# Parabolic negative-ion profile and its recombination average

**Result.** Let a slab core occupy $|x|<l$ and hold electrons of uniform density $n_{e0}$. Let its positive ions diffuse with the coefficient $2D_+$ and lose few of their number to recombination. The ratio of negative-ion to electron density, $\alpha=n_-/n_{e0}$, is then a parabola,

$$\alpha(x)=\alpha_0\left(1-\frac{x^2}{l^2}\right),\qquad \alpha_0=\frac{K_{iz}n_g l^2}{4D_+},$$

and the negative-ion balance, integrated over the core without detachment, reads

$$K_{att}n_g=K_{rec}n_{e0}\left(\frac{8}{15}\alpha_0^2+\frac{2}{3}\alpha_0\right).$$

The first formula fixes $\alpha_0$ from ionization and diffusion. The second then fixes $n_{e0}$ from attachment and recombination.

## Model and conventions

The model represents a low-density SF$_6$ plasma at 10 mTorr by a gas of density $n_g$, electrons, one species of positive ion and one species of negative ion, both singly charged. All densities depend on $x$ alone and are steady. Fluxes $\Gamma$ count as positive towards $+x$. The average over the core is

$$\langle f\rangle=\frac{1}{2l}\int_{-l}^{l}f\,dx .$$

Three reactions act, with these rates per unit volume:

- ionization makes positive ions at the rate $K_{iz}n_gn_{e0}$;
- attachment makes negative ions at the rate $K_{att}n_gn_{e0}$;
- mutual recombination removes one ion of each sign at the rate $K_{rec}n_+n_-$.

The rate coefficients are uniform. Quasi-neutrality gives

$$n_+=n_{e0}+n_-=n_{e0}(1+\alpha).$$

Two conditions hold at the core edges $x=\pm l$. The negative-ion density vanishes there, so $\alpha(\pm l)=0$, and no negative ions cross the edges, so $\Gamma_-(\pm l)=0$. Positive ions do cross them.

"Weak recombination" means that $K_{rec}n_+n_-$ is dropped from the positive-ion balance, where it competes with ionization. It stays in the negative-ion balance, where it is the one loss that can offset attachment.

### Where the coefficient $2D_+$ comes from

Let both ion species have the same temperature. The Einstein relation then gives the same ratio $D/\mu$ for both, where $\mu$ is the mobility. In a field $E$ the fluxes are

$$\Gamma_+=-D_+\frac{dn_+}{dx}+\mu_+n_+E,\qquad \Gamma_-=-D_-\frac{dn_-}{dx}-\mu_-n_-E .$$

Solve the second for $E$ and put it into the first. Since $n_{e0}$ is uniform, $dn_+/dx=dn_-/dx$, and

$$\Gamma_+=-D_+\left(2+\frac1\alpha\right)\frac{dn_+}{dx}-\frac{\mu_+}{\mu_-}\left(1+\frac1\alpha\right)\Gamma_- .$$

If $2\alpha\gg1$ and the term in $\Gamma_-$ is small against $\Gamma_+$, this becomes

$$\Gamma_+=-2D_+\frac{dn_+}{dx}.$$

One factor $D_+$ is the ions' own diffusion. The other is the pull of the field that holds the negative ions in place. The model uses this law across the whole core, including the strips next to the edges where $2\alpha<1$. That extension is a premise, and its reach is worked out below.

## First derivation: integrate the balances

**Profile.** The steady positive-ion balance with recombination dropped is

$$\frac{d\Gamma_+}{dx}=K_{iz}n_gn_{e0}.$$

The slab is symmetric, so $\Gamma_+(0)=0$. Integration from the midplane to $x$ gives

$$\Gamma_+(x)=K_{iz}n_gn_{e0}\,x .$$

The flux law gives a second expression, $\Gamma_+=-2D_+n_{e0}\,d\alpha/dx$. Equating the two removes $n_{e0}$:

$$\frac{d\alpha}{dx}=-\frac{K_{iz}n_g}{2D_+}\,x .$$

Now integrate from $x$ to the edge, where $\alpha=0$:

$$\alpha(x)=\frac{K_{iz}n_g}{2D_+}\int_x^l x'\,dx'=\frac{K_{iz}n_g}{4D_+}\,(l^2-x^2).$$

This is the stated parabola. Its midplane value is $\alpha_0=K_{iz}n_gl^2/(4D_+)$. One factor of 2 in the denominator comes from the diffusion coefficient and the other from the integral of $x'$.

**Average.** The steady negative-ion balance is

$$\frac{d\Gamma_-}{dx}=K_{att}n_gn_{e0}-K_{rec}n_+n_- .$$

Integrate it from $-l$ to $l$. The left side gives $\Gamma_-(l)-\Gamma_-(-l)=0$. With $n_+n_-=n_{e0}^2\,\alpha(1+\alpha)$, and after division by $2l\,n_{e0}$, what remains is

$$K_{att}n_g=K_{rec}n_{e0}\left(\langle\alpha^2\rangle+\langle\alpha\rangle\right).$$

Write $s=x/l$. The integrands are even, so half the core suffices:

$$\langle\alpha\rangle=\alpha_0\int_0^1(1-s^2)\,ds=\alpha_0\left(1-\frac13\right)=\frac23\alpha_0,$$

$$\langle\alpha^2\rangle=\alpha_0^2\int_0^1(1-2s^2+s^4)\,ds=\alpha_0^2\left(1-\frac23+\frac15\right)=\frac{8}{15}\alpha_0^2 .$$

Their sum gives the stated balance. The quadratic term comes from the part of $n_+$ that neutralizes negative ions, and the linear term from the part that neutralizes electrons.

## Second derivation: follow random walkers

This route solves no differential equation for $\alpha$. It asks how long a diffusing particle stays in the core.

**The walkers.** Split the positive-ion density into a uniform part $n_{e0}$ and an excess $m=n_+-n_{e0}$. The uniform part carries no diffusive flux. The excess is created at the rate $K_{iz}n_gn_{e0}$, diffuses with the coefficient $D=2D_+$ and vanishes at the edges. It is therefore the density of independent random walkers that start everywhere at the same rate and are removed when they first reach $x=\pm l$. By quasi-neutrality $m=n_-$, so $\alpha=m/n_{e0}$.

Let $p(x,t|x')$ be the probability density of finding a walker at $x$, still in the core, a time $t$ after its start at $x'$. Steps to the left and to the right are equally likely, so each path has the same weight as its reverse, and

$$p(x,t|x')=p(x',t|x).$$

Let $P(x,t)$ be the probability that a walker started at $x$ is still in the core after $t$:

$$P(x,t)=\int_{-l}^{l}p(x',t|x)\,dx' .$$

From any starting point, the chance to leave within a fixed time has a positive lower bound. Hence $P$ falls at least exponentially at long times, and the time integrals below converge.

**Density as a residence time.** The steady density at $x$ collects walkers of all ages and all starting points:

$$m(x)=K_{iz}n_gn_{e0}\int_0^\infty dt\int_{-l}^{l}p(x,t|x')\,dx' .$$

The symmetry of $p$ turns the inner integral into $P(x,t)$. Therefore

$$\alpha(x)=K_{iz}n_g\,\tau(x),\qquad \tau(x)=\int_0^\infty P(x,t)\,dt .$$

Here $\tau(x)$ is the mean time that a walker started at $x$ spends in the core.

**Profile.** Let $X$ be the position of a walker, frozen at the edge once it arrives there. In a short time $dt$ a moving walker makes a step of mean zero and mean square $2D\,dt$. So the mean of $X^2$ grows by $2D\,dt$ for each walker still moving. It starts at $x^2$ and ends at $l^2$, which gives

$$l^2-x^2=2D\,\tau(x).$$

With $D=2D_+$,

$$\tau(x)=\frac{l^2-x^2}{4D_+},\qquad \alpha(x)=\frac{K_{iz}n_g}{4D_+}(l^2-x^2).$$

This is the parabola again, now read as the ionization frequency per electron times a mean residence time.

**Mean of $\alpha$.** For starting points spread evenly over the core, $\langle x^2\rangle=l^2/3$. Hence

$$\langle\tau\rangle=\frac{l^2-l^2/3}{2D}=\frac{l^2}{3D}.$$

Since $\alpha_0=K_{iz}n_gl^2/(2D)$, this means $\langle\alpha\rangle=2\alpha_0/3$.

**Mean square of $\alpha$.** Write the square as a product of two time integrals:

$$\langle\alpha^2\rangle=(K_{iz}n_g)^2\int_0^\infty dt\int_0^\infty dt'\,\langle P(x,t)P(x,t')\rangle .$$

By the symmetry of $p$, one factor describes arrival at $x$ from all starting points, and the other describes departure from $x$ to all end points. A walk of duration $t$ followed by a walk of duration $t'$ is a walk of duration $t+t'$. After integration over the meeting point $x$, the product becomes the survival probability for the total time:

$$\langle P(x,t)P(x,t')\rangle=\langle P(x,t+t')\rangle .$$

A total time $u=t+t'$ can be split over a range of length $u$, so

$$\langle\alpha^2\rangle=(K_{iz}n_g)^2\left\langle\int_0^\infty u\,P(x,u)\,du\right\rangle .$$

The remaining integral follows from two more counts of the same kind as the count of $X^2$.

1. In a short time the mean of $X^4$ grows by $6X^2\cdot2D\,dt=12D\,X^2dt$ for a moving walker, to first order in $dt$. Let $A(x)$ be the mean of the time integral of $X^2$ up to the exit. Then
$$l^4-x^4=12D\,A(x).$$

2. The product $tX^2$ grows on average by $X^2dt+2D\,t\,dt$ for a moving walker. It starts at zero and ends at $l^2$ times the exit time. Then
$$l^2\tau(x)=A(x)+2D\int_0^\infty u\,P(x,u)\,du .$$

Insert $\tau=(l^2-x^2)/(2D)$ and $A=(l^4-x^4)/(12D)$ into the second count:

$$\int_0^\infty u\,P(x,u)\,du=\frac{1}{2D}\left[\frac{l^2(l^2-x^2)}{2D}-\frac{l^4-x^4}{12D}\right]=\frac{(l^2-x^2)(5l^2-x^2)}{24D^2}.$$

The product in the numerator is $5l^4-6l^2x^2+x^4$. Evenly spread starting points have $\langle x^2\rangle=l^2/3$ and $\langle x^4\rangle=l^4/5$, so its average is $(5-2+1/5)\,l^4=16\,l^4/5$. Therefore

$$\langle\alpha^2\rangle=(K_{iz}n_g)^2\,\frac{2l^4}{15D^2}=\frac{8}{15}\alpha_0^2 .$$

**Balance by counting.** Per unit area of the slab, attachment adds $2l\,K_{att}n_gn_{e0}$ negative ions per unit time. Each negative ion recombines with the probability $K_{rec}n_+$ per unit time, so the core loses

$$\int_{-l}^{l}K_{rec}n_+n_-\,dx=2l\,K_{rec}n_{e0}^2\left(\langle\alpha\rangle+\langle\alpha^2\rangle\right)$$

per unit area and time. No negative ion leaves through the edges. A steady population has equal gain and loss, and division by $2l\,n_{e0}$ gives

$$K_{att}n_g=K_{rec}n_{e0}\left(\frac{8}{15}\alpha_0^2+\frac23\alpha_0\right).$$

## What each route assumes

**Both routes** assume a steady planar slab, quasi-neutrality, uniform $n_{e0}$ and uniform rate coefficients. Both take the coefficient $2D_+$ up to the edges, set $\alpha(\pm l)=0$, let no negative ions cross the edges, and leave out detachment. Both drop recombination from the positive-ion balance.

**The first route** adds the local flux law and the symmetry $\Gamma_+(0)=0$. It needs no picture of individual paths. Its first integral, $\Gamma_+=K_{iz}n_gn_{e0}x$, does not contain the diffusion coefficient. A coefficient that varies symmetrically with $x$ could therefore be inserted afterwards, and the profile would follow from one more integration.

**The second route** adds that the excess ions act as independent walkers without memory, with unbiased steps and removal at first contact with the edge. The counts of $X^2$, $X^4$ and $tX^2$ use the same $D$ at every position. The walkers stand for the combined effect of diffusion and field, so $D$ is $2D_+$ and not $D_+$.

### Check on weak recombination

The integrated negative-ion balance states that total recombination equals total attachment. Each recombination event also removes one positive ion. The fraction of positive ions lost this way is therefore

$$\frac{\text{recombination}}{\text{ionization}}=\frac{K_{att}}{K_{iz}} .$$

The local ratio is largest at the midplane. With $n_{e0}$ taken from the balance it is

$$r_0=\frac{K_{att}}{K_{iz}}\,\frac{15(1+\alpha_0)}{10+8\alpha_0}<\frac{15}{8}\,\frac{K_{att}}{K_{iz}} .$$

Weak recombination thus amounts to $K_{att}\ll K_{iz}$. Suppose the recombination rate found from the parabola is put back into the positive-ion balance as a first correction. The net source then falls by at most the fraction $r_0$ at each point. The walker density is linear in its source, with positive weights, so this correction lowers $\alpha$ by at most the same fraction.

### Check on the negative-ion flux

Attachment is uniform, while recombination is strongest at the midplane. Negative ions must therefore move inwards. Integrating their balance from the midplane to $x=sl$ gives

$$\Gamma_-=-\frac{K_{rec}n_{e0}^2\,x}{15}\,(1-s^2)\left[5\alpha_0+\alpha_0^2(7-3s^2)\right].$$

It vanishes at the midplane and at the edges, and it points inwards between them. Divide by $\Gamma_+=K_{iz}n_gn_{e0}x$ and use the integrated balance. The term dropped in the derivation of $2D_+$ contains $(1+1/\alpha)\Gamma_-$, and $(1-s^2)(1+1/\alpha)=1-s^2+1/\alpha_0$. Hence

$$\left(1+\frac1\alpha\right)\frac{|\Gamma_-|}{\Gamma_+}\le b,\qquad b=\frac{K_{att}}{K_{iz}}\left(1+\frac1{\alpha_0}\right)\frac{5+7\alpha_0}{10+8\alpha_0}.$$

For a given $\alpha_0$ and mobility ratio, a small $K_{att}/K_{iz}$ makes this term small as well.

## Worked numbers for the model

The pressure is 10 mTorr. The other inputs are assumed parameters of the model, so the results describe the model and are not measured properties of SF$_6$.

| Assumed parameter | Value |
|---|---|
| gas temperature $T_g$ | 300 K |
| half-width $l$ | 4 cm |
| $D_+$ | 5000 cm$^2$/s |
| $K_{iz}$ | 5 × 10⁻¹¹ cm$^3$/s |
| $K_{att}$ | 2 × 10⁻¹² cm$^3$/s |
| $K_{rec}$ | 5 × 10⁻⁸ cm$^3$/s |

1. The ideal-gas law $n_g=p/(k_BT_g)$ gives $n_g$ = 3.22 × 10¹⁴ cm$^{-3}$.
2. The profile formula gives $\alpha_0$ = 12.9.
3. The bracket $8\alpha_0^2/15+2\alpha_0/3$ equals 97.0.
4. The integrated balance gives $n_{e0}$ = 1.33 × 10⁸ cm$^{-3}$.
5. The midplane negative-ion density $\alpha_0n_{e0}$ is 1.71 × 10⁹ cm$^{-3}$.

The premises can be checked with the same numbers. Recombination removes a fraction $K_{att}/K_{iz}$ = 0.0400 of the positive ions, and the midplane ratio is $r_0$ = 0.0737, below one tenth. The flux bound is $b$ = 0.0363, to be multiplied by $\mu_+/\mu_-$. The strips with $2\alpha<1$ take up the fraction $1-\sqrt{1-1/(2\alpha_0)}$ = 0.0196 of the core.

## Consequences for use in a global model

**Averages do not commute with squares.** Put the mean ratio $\bar\alpha=2\alpha_0/3$ into the balance in place of $\alpha_0$:

$$K_{att}n_g=K_{rec}n_{e0}\left(\frac65\bar\alpha^2+\bar\alpha\right).$$

A flat profile with the same mean would have the factor 1 in place of 6/5. The parabola gathers ions of both signs near the midplane, and this raises their recombination at a given mean density.

**Which term leads.** The quadratic and linear terms are equal at $\alpha_0=5/4$. Above this value, as in the worked numbers, the larger share of recombination involves positive ions that neutralize negative ions.

**Scaling with size.** At fixed rate coefficients, $n_g$ and $D_+$, the midplane ratio grows as $l^2$. For $\alpha_0\gg5/4$ the balance reduces to

$$n_{e0}\approx\frac{15\,K_{att}n_g}{8\,K_{rec}\alpha_0^2},$$

so $n_{e0}$ falls as $1/l^4$, and the midplane negative-ion density $\alpha_0n_{e0}$ falls as $1/l^2$.

The half-width $l$ is varied in the plot of $n_{e0}$ and $\alpha_0n_{e0}$, while the pressure, $T_g$, $D_+$ and the rate coefficients keep the values of the worked numbers. At $l$ = 1.25 cm, where $\alpha_0=5/4$, the approximation gives twice the $n_{e0}$ of the full balance, and the two curves draw together as the core widens. Towards the narrow end the premise $2\alpha\gg1$ also weakens, so the full curves are least reliable there.

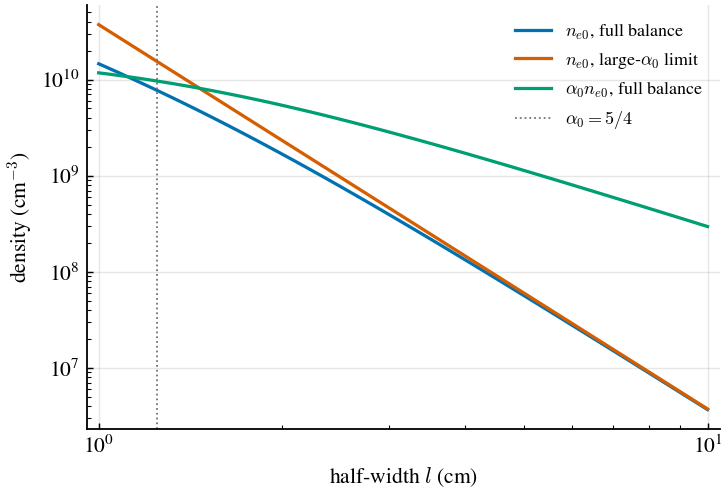

